# Induced dipoles and Förster shielding of polar rotors

## Premises and conventions

- Each molecule is a rigid linear rotor with body-fixed dipole $d$ and rotational constant $B$ (an energy). Spins and electronic polarisability are left out.
- A static, uniform field $F$ points along $z$. The molecular axis has polar angles $\beta,\varphi$. With $\mathbf j$ in units of $\hbar$,

$$H=B\,\mathbf j^2-dF\cos\beta ,\qquad x=\frac{dF}{B}.$$

- $H$ conserves $m$. The pendular state $|j,m\rangle$, or level $(j,m)$, has energy $E_{jm}$ and tends to the spherical harmonic $Y_{jm}$ (Condon–Shortley phases) as $F\to0$.
- For $m=0$ the states are real. Write $E_j=E_{j0}$ and $d_{jk}=\langle j,0|d\cos\beta|k,0\rangle$. Pair states are $|j;k\rangle=|j,0\rangle|k,0\rangle$.
- Two identical molecules interact as point dipoles, held at distance $R$ along $\mathbf n=(\sin\theta,0,\cos\theta)$. A potential is an energy at fixed $R$ and $\theta$, measured from that of the separated pair.
- SI units, with the abbreviations

$$g=\frac{1}{4\pi\varepsilon_0R^3},\qquad u=(1-3\cos^2\theta)\,g .$$

## Problem 1. Induced dipole at weak field

Find $E_j$ and the laboratory-frame dipole $d_{jj}$ for $x\ll1$.

**Solution.** $\cos\beta$ connects free-rotor states with $\Delta j=\pm1$, $\Delta m=0$:

$$c_{jm}=\langle Y_{j+1,m}|\cos\beta|Y_{jm}\rangle=\sqrt{\frac{(j+1)^2-m^2}{(2j+1)(2j+3)}} .\tag{1}$$

The first-order shift vanishes. In second order, level $j$ is pushed up by $j-1$ (gap $2jB$, absent for $j=0$) and down by $j+1$ (gap $2(j+1)B$). For $m=0$,

$$\frac{E_j}{B}-j(j+1)=\frac{x^2}{2(2j+1)}\left[\frac{j}{2j-1}-\frac{j+1}{2j+3}\right]=\frac{x^2}{2(2j-1)(2j+3)} .\tag{2}$$

The shifts for $j=0,1,2$ are $-Bx^2/6$, $Bx^2/10$ and $Bx^2/42$.

The Hellmann–Feynman theorem gives $d_{jj}=-\partial E_j/\partial F$ at any field. To first order in $F$,

$$d_{\rm ind}\equiv d_{00}=\frac{d^2F}{3B},\qquad d_{11}=-\frac{d^2F}{5B},\qquad d_{22}=-\frac{d^2F}{21B}.\tag{3}$$

The ground state is polarised along the field, the two excited states against it.

## Problem 2. First-order pair potential

Find the interaction of two molecules in the same level $(j,0)$. Assume that the couplings to other pair levels are small compared with the gaps to them.

**Solution.** The dipole–dipole operator is $\hat V=g\,[\mathbf d_1\cdot\mathbf d_2-3(\mathbf d_1\cdot\mathbf n)(\mathbf d_2\cdot\mathbf n)]$. In components,

$$\begin{aligned}\hat V/g={}&(1-3\cos^2\theta)\,d_{1z}d_{2z}-3\sin\theta\cos\theta\,(d_{1z}d_{2x}+d_{1x}d_{2z})\\&+(1-3\sin^2\theta)\,d_{1x}d_{2x}+d_{1y}d_{2y}.\end{aligned}\tag{4}$$

$d_x$ and $d_y$ change $m$ by $\pm1$. Between states with $m_1=m_2=0$ all terms but the first therefore vanish:

$$\langle j;k|\hat V|j';k'\rangle=d_{jj'}\,d_{kk'}\,u .\tag{5}$$

The first-order potential is $d_{jj}^2u$. For two ground-state molecules at weak field,

$$V^{(1)}=\frac{d_{\rm ind}^2\,(1-3\cos^2\theta)}{4\pi\varepsilon_0R^3}.\tag{6}$$

- It scales as $F^2$.
- It attracts for $\cos^2\theta>1/3$ (head to tail) and repels for $\cos^2\theta<1/3$ (side by side).
- It vanishes at the magic angle, $\cos^2\theta=1/3$, or $\theta=$ 54.7°.

The dipole enters squared, so the head-to-tail attraction persists for a $(1,0)$ pair despite its reversed dipoles.

## Problem 3. The level crossing

Find the field at which the pair levels $(1,0)+(1,0)$ and $(0,0)+(2,0)$ cross. Define the pair gap

$$\delta(F)=2E_1-E_0-E_2 ,$$

positive when the $(1,0)$ pair lies higher.

**Solution.** At weak field, (2) gives

$$\frac{\delta}{B}=-2+\left(\frac15+\frac16-\frac1{42}\right)x^2=-2+\frac{12}{35}x^2 .$$

The gap starts negative and rises. The zero of this expression, $x=\sqrt{35/6}=$ 2.42, violates the premise $x\ll1$, so diagonalise instead.

In the basis $Y_{j0}$, $H/B$ is tridiagonal, with diagonal elements $j(j+1)$ and off-diagonal elements $-x\,c_{j0}$. Keep $j\le9$. Then $\delta/B=$ −0.0317 at $x=$ 3.2, and 0.0400 at $x=$ 3.3. Secant iteration between these points gives the crossing:

$x_c=dF_c/B=$ 3.244.

Raising the cut-off to $j=14$ leaves these digits unchanged. The eigenvectors at $x_c$ give the dipole matrix elements:

| Element | Value in units of $d$ |
|---|---|
| $d_{00}$ | 0.597 |
| $d_{11}$ | −0.146 |
| $d_{22}$ | −0.171 |
| $\lvert d_{01}\rvert$ | 0.346 |
| $\lvert d_{12}\rvert$ | 0.512 |
| $\lvert d_{02}\rvert$ | 0.0933 |

By the Hellmann–Feynman theorem, to first order in $F-F_c$,

$$\delta=(d_{00}+d_{22}-2d_{11})(F-F_c).\tag{7}$$

The slope is 0.718 $d$, so $\delta>0$ just above $F_c$.

Since $d_{01}d_{12}\ne0$, (5) couples the two crossing levels: one molecule goes down, $1\to0$, while the other goes up, $1\to2$. Such a dipole-coupled degeneracy is a Förster resonance.

## Problem 4. Repulsion above the resonance

Retain the two crossing pair levels. Find the potential of the $(1,0)$ pair for $\delta\ne0$, and its form at large $R$.

**Solution.** $\hat V$ is unchanged when the two rotors are interchanged. Hence $|a\rangle=|1;1\rangle$ couples to

$$|b\rangle=\frac{|0;2\rangle+|2;0\rangle}{\sqrt2}$$

and not to the antisymmetric combination. With energies measured from $2E_1$, (5) gives

$$H_{\rm pair}=\begin{pmatrix}pu&wu\\wu&-\delta+qu\end{pmatrix},$$

$$p=d_{11}^2,\qquad q=d_{00}d_{22}+d_{02}^2,\qquad w=\sqrt2\,d_{01}d_{12}.$$

The term $d_{02}^2$ comes from the exchange $|0;2\rangle\leftrightarrow|2;0\rangle$. The secular equation is $(pu-V)(qu-\delta-V)=w^2u^2$. Its root that vanishes at $u=0$ is

$$V=\frac{(p+q)u-\delta}{2}+\frac{\delta}{2}\sqrt{\left(1+\frac{(p-q)u}{\delta}\right)^2+\left(\frac{2wu}{\delta}\right)^2}.\tag{8}$$

For $|wu|\ll|\delta|$ and $|(p-q)u|\ll|\delta|$, the square root is $1+(p-q)u/\delta+2w^2u^2/\delta^2+O(u^3)$. So $V=pu+w^2u^2/\delta$ to second order:

$$\boxed{V=\frac{d_{11}^2(1-3\cos^2\theta)}{4\pi\varepsilon_0R^3}+\frac{2\,[d_{01}d_{12}(1-3\cos^2\theta)]^2}{(4\pi\varepsilon_0)^2\,\delta\,R^6}}\tag{9}$$

The factor 2 counts the two ways of assigning the final levels to the molecules. The $R^{-6}$ term has the sign of $\delta$:

- Just below $F_c$, the state $|b\rangle$ lies above $|a\rangle$ and the term attracts.
- Just above $F_c$, the state $|b\rangle$ lies below $|a\rangle$ and the term repels. This repulsion is Förster shielding.

## Problem 5. Wall and well

For $\delta>0$ and $\cos^2\theta>1/3$, find where the repulsion in (9) overcomes the attraction. Check the premises of the expansion there.

**Solution.** Here $u<0$. Complete the square:

$$V=\frac{w^2}{\delta}\left(u+\frac{p\delta}{2w^2}\right)^2-\frac{p^2\delta}{4w^2}.$$

$V$ changes sign at $u_0=-p\delta/w^2$ and has its minimum at $u_0/2$. The wall radius $R_0$, the well position $R_{\min}$ and the well depth $D$ are

$$R_0^3=\frac{(3\cos^2\theta-1)\,w^2}{4\pi\varepsilon_0\,p\,\delta},\qquad R_{\min}=2^{1/3}R_0,\qquad D=\frac{p^2\delta}{4w^2}.\tag{10}$$

As $F$ approaches $F_c$ from above, the wall moves outward as $\delta^{-1/3}$ and the depth falls in proportion to $\delta$. The depth does not depend on $\theta$.

At $R_0$ the gap cancels from both expansion parameters. With the matrix elements at $x_c$:

- $|wu_0|/\delta=p/|w|=$ 0.0849
- $|(p-q)u_0|/\delta=p\,|p-q|/w^2=$ 0.0390

Both are below a tenth. The well and the foot of the wall lie within the range of (9).

## Problem 6. The magic angle

Both terms of (9) vanish at $\cos^2\theta=1/3$. Add the pair levels $(0,0)+(2,m)$ with $m\ne0$ and find their contribution in second order.

**Solution.** A dipole operator changes $m$ by at most 1, so the levels with $m=\pm2$ have no matrix element with $|a\rangle$.

The symmetrised states with $m=\pm1$ couple through the second term of (4), with matrix elements

$$-3\sqrt2\,g\sin\theta\cos\theta\;d_{01}\,\langle2,\pm1|d_x|1,0\rangle .$$

They share the gap $\delta_\perp=2E_1-E_0-E_{2,1}$. Define

$$d_\perp^2=\sum_{m=\pm1}|\langle2,m|d_x|1,0\rangle|^2=\frac{d^2}{2}\,\bigl|\langle2,1|\sin\beta\,e^{i\varphi}|1,0\rangle\bigr|^2 .$$

For $gd^2\ll|\delta_\perp|$ they add to (9) the term

$$V_\perp=\frac{18\,d_{01}^2d_\perp^2\sin^2\theta\cos^2\theta}{(4\pi\varepsilon_0)^2\,\delta_\perp R^6}.\tag{11}$$

To evaluate it, diagonalise the $m=1$ block built from (1), and use

$$\sin\beta\,e^{i\varphi}\,Y_{j0}=-\sqrt{\frac{(j+1)(j+2)}{(2j+1)(2j+3)}}\;Y_{j+1,1}+\sqrt{\frac{j(j-1)}{(2j-1)(2j+1)}}\;Y_{j-1,1}.$$

At $x_c$ this gives $d_\perp=$ 0.458 $d$ and $\delta_\perp=$ 0.174 $B$. The gap is positive, so $V_\perp$ repels.

The factors $1-3\cos^2\theta$ and $\sin\theta\cos\theta$ have no common zero. Just above $F_c$, the $R^{-6}$ term from the retained levels is therefore repulsive in every direction.

## Problem 7. A model of RbCs at a few kV/cm

Model RbCs as a rotor with the assumed round parameters $d=$ 1.2 D and $B/h=$ 500 MHz. All results below belong to this model.

(a) Find the ground-state dipole at 0.1 kV/cm and at 2.70 kV/cm.

(b) Find $F_c$. At 2.70 kV/cm, find the gap, the wall and the well for $\theta=0$.

(c) Compare the head-to-tail potentials at 2.70 kV/cm and 2.67 kV/cm.

(d) At 2.70 kV/cm, find the repulsion at the magic angle for $R=$ 30 nm.

**Solution.**

(a) The field scale is $B/d=$ 0.828 kV/cm. At 0.1 kV/cm, $x=$ 0.121. Equation (3) gives 0.0483 D, and diagonalisation gives 0.0482 D.

At 2.70 kV/cm, $x=$ 3.262. The weak-field value $xd/3$ would exceed $d$, the upper bound on $\langle d\cos\beta\rangle$. Diagonalisation gives 0.718 D.

(b) $F_c=x_cB/d=$ 2.685 kV/cm. Diagonalisation at 2.70 kV/cm gives:

- $\delta/h=$ 6.49 MHz, within one percent of (7)
- $d_{11}=$ −0.173 D
- $|d_{01}|=$ 0.414 D and $|d_{12}|=$ 0.614 D

From (10), $R_0=$ 58.5 nm, $R_{\min}=$ 73.7 nm and $D/h=$ 11.3 kHz.

(c) At $\theta=0$ the operator (4) conserves $m_1+m_2$, so the levels of Problem 6 decouple. The field 2.67 kV/cm lies below the crossing, with $\delta/h=$ −6.52 MHz. The table lists $V/h$ in kHz; "above" and "below" denote the two fields.

| $R$ (nm) | Above, first order $pu$ | Above, (9) | Above, (8) | Below, (8) |
|---|---|---|---|---|
| 30 | −336 | 2150 | 1990 | −1980 |
| 40 | −142 | 301 | 324 | −526 |
| 75 | −21.5 | −11.3 | −11.1 | −32.4 |
| 120 | −5.25 | −4.64 | −4.64 | −6.06 |

Below the crossing the potential is negative at all four distances and deepens inward. Above it, the potential is positive at the two distances inside $R_0$, although the first-order term attracts. At 30 nm, $|wu|/\delta=$ 0.62, so the unexpanded form (8) is the one to use there.

The comparison of the two fields is extended in the figure, which plots $V/h$ against $R$ at $\theta=0$ around the wall and the well. At 2.70 kV/cm the Förster repulsion lifts the potential above the attractive first-order term, leaving a well of depth $D/h=$ 11.3 kHz near $R_{\min}$ and a wall that rises through zero near $R_0$; the expansion (9) follows (8) closely over this range. At 2.67 kV/cm, just below the crossing, both terms attract and there is no wall.

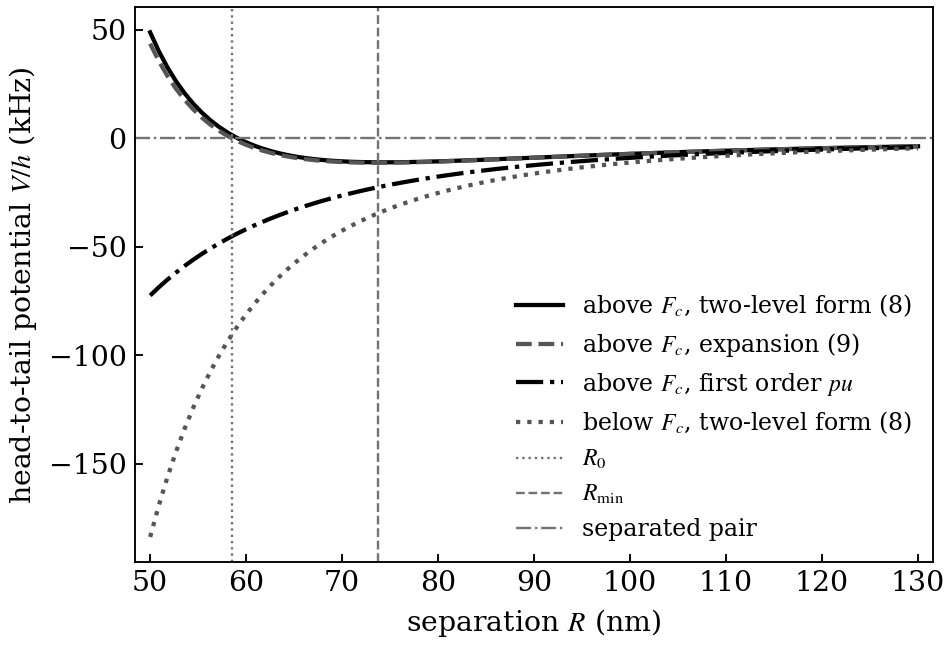

(d) At the magic angle $u=0$ and $\sin^2\theta\cos^2\theta=2/9$. Equation (11) becomes $V_\perp=4g^2d_{01}^2d_\perp^2/\delta_\perp$.

Here $\delta_\perp/h=$ 94.7 MHz and $d_\perp=$ 0.549 D. The expansion parameter is $gd^2/\delta_\perp=$ 0.085, and $V_\perp/h=$ 68.2 kHz.

At 2.70 kV/cm and 30 nm, the retained levels thus shield the model pair both head to tail and at the magic angle. The head-to-tail potential is the higher of the two, by a factor of 29.